Margin comments on the high-spin ROHF determinant: spin purity, contact density and their scaling, with 2s (Li) and 3s (Na) models

1. On "S₊ annihilates the determinant"
Spin operators are in units of ħ. The determinant has doubly occupied orbitals and n ≥ 1 open orbitals φₜ, all orthonormal, with every open spin α. S₊ turns one β electron into α in the same orbital. Each β electron sits in a doubly occupied orbital, whose α place is taken, so S₊Φ = 0. Since S² = S₋S₊ + S_z(S_z + 1) and S_z = n/2, Φ has S = n/2. Energy minimisation was not used, so any trial orbitals of this form will do.

2. On "the spin density is non-negative"
The closed shells cancel in ρ_α − ρ_β, which leaves ρₛ(r) = Σₜ|φₜ(r)|² ≥ 0, with integral n = 2S.
Take a nonrelativistic electron with g = 2, a point nucleus with factor g_N, and the coupling A I·S. Equating expectation values in the state M = S gives
A = (4/3) μ₀ μ_B μ_N g_N ρₛ(0)/(2S).
If every open orbital has a node at the nucleus, A = 0. If one fixed orbital supplies all of ρₛ(0), A falls as 1/n.

3. On dimensions
Let D = πa₀³ρₛ(0), a pure number. For S = 1/2, A = g_N A₀D with A₀ = (4/3)α²(mₑ/m_p)E_h, α being here the fine-structure constant. A₀/h is 254 MHz. Multiplying all orbital exponents by λ multiplies D by λ³.

4. On where a 2s orbital gets its contact density
Model Li by a 1s² core, e^(−kr), and a valence function r e^(−br), both normalised. Lengths are in a₀. The exponents k = 2.7 and b = 0.65 are assumed. The valence function vanishes at r = 0, so its contact density comes from orthogonalisation to the core. With x = b/k the overlap is s = 8√3 x^(5/2)/(1 + x)⁴, and
D = k³F(x), F = s²/(1 − s²).

Diffuse valence, x → 0: F = 3·2⁶x⁵(1 − 8x + …).
Compact valence, x → ∞: F = 3·2⁶x⁻³(1 − 8/x + …).

The leading powers meet at x = 1, where F is 3 and not 3·2⁶. F peaks at x = 5/3, where s² is largest. The first correction equals the leading term already at x = 1/8. The Li model has x = 0.241, beyond that point, and the bare fifth power overestimates D by a factor of 5.46.

F = D/k³ is plotted against x = b/k on logarithmic axes, together with the leading powers, each drawn on its own side of x = 1. The full F lies below them throughout, by the largest factor where they meet, and nears them at both ends of the range. The Li model, at x = 0.241, sits on the rising, diffuse side of the peak.

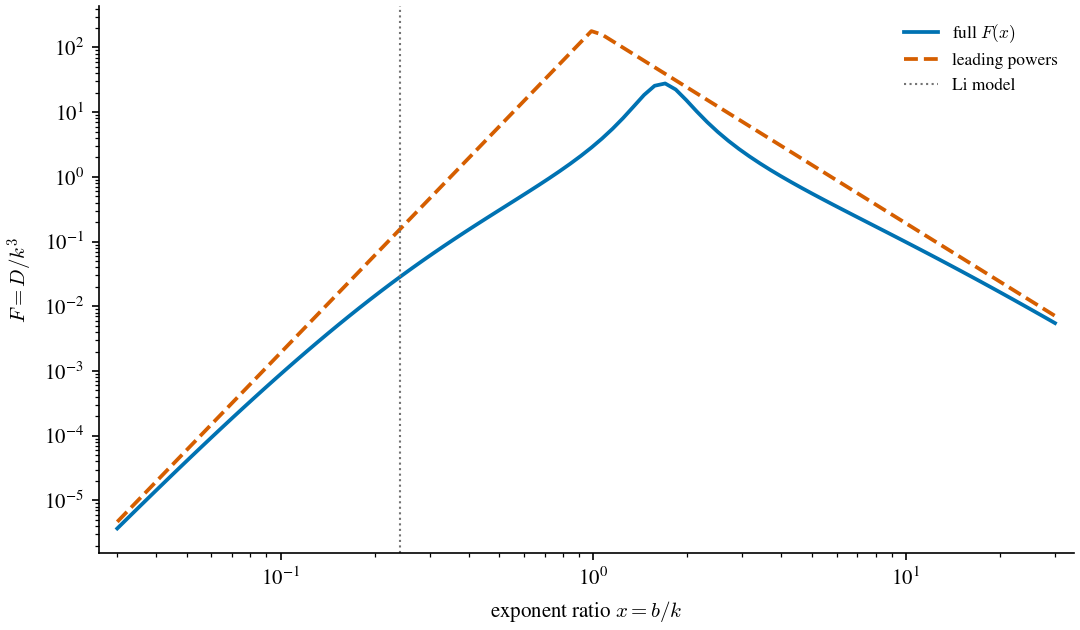

At fixed k the local power of b is
p = (5 − 3x)/[(1 + x)(1 − s²)] = 3.55.
By note 3 the power of k is 3 − p = −0.546: in this model a slightly tighter core lowers the contact density.

5. On the step from 2s to 3s
Model Na by 1s and 2s core functions with assumed exponents k₁ = 10.6 and k₂ = 3.3, and a valence function r²e^(−br) with assumed b = 0.84. The 2p shell is orthogonal by symmetry and drops out. Normalised functions r^(m−1)e^(−ar) and r^(n−1)e^(−br), where n is now a principal quantum number, have the overlap
(m+n)! (2a)^(m+1/2) (2b)^(n+1/2) / {√[(2m)!(2n)!] (a+b)^(m+n+1)}.
Call the overlaps σ = ⟨1s|2s⟩, s₁ = ⟨1s|3s⟩ and s₂ = ⟨2s|3s⟩. Projecting out both core functions gives
D = k₁³(s₁ − σs₂)² / [(1 − σ²)(1 − σ² − s₁² − s₂² + 2σs₁s₂)].

For b → 0, sᵢ → uᵢb^(7/2), so D ∝ b⁷(1 − κb + …), with
κ = 2(5u₁/k₁ − 6σu₂/k₂)/(u₁ − σu₂).
The correction matches the leading term at b = 1/κ = 0.270, below the assumed b. The local power at that b is 4.53.

Model results:
Li 2s: D = 0.560, A/(g_N h) = 142 MHz
Na 3s: D = 1.22, A/(g_N h) = 310 MHz

6. On "vanishes at a node"
Let the open orbital be cos η p + sin η s, with p and s centred on the nucleus. Then ρₛ(0) = sin²η |s(0)|². Near the pure p limit this is η²(1 − η²/3 + …)|s(0)|². Near the pure s limit it is [1 − (π/2 − η)² + …]|s(0)|². Half the s value is reached at η = π/4.

7. On what purity costs
Release the common core orbital: α takes c cos δ + v sin δ, β takes c cos δ − v sin δ. All orbitals are real, and v is orthogonal to c and to the one open orbital φ. Then
⟨S²⟩ = 3/4 + sin²2δ,
ρₛ = φ² + 2cv sin 2δ.
For small δ the contamination is 4δ²(1 − 4δ²/3 + …), while the density shift is 4cvδ(1 − 2δ²/3 + …): second order against first. At δ = π/4 the two core orbitals are orthogonal and the contamination is 1. The shift can have either sign, and it survives at a node of φ.

At the nucleus, shift and direct term are equal in size when |sin 2δ| = F/(2q), with q = |v(0)/c(0)|. For the Li model and an assumed q = 0.5, this happens at a contamination of 8.08 × 10⁻⁴. If cv sin 2δ is negative there, the contact spin density is zero although φ(0) is not.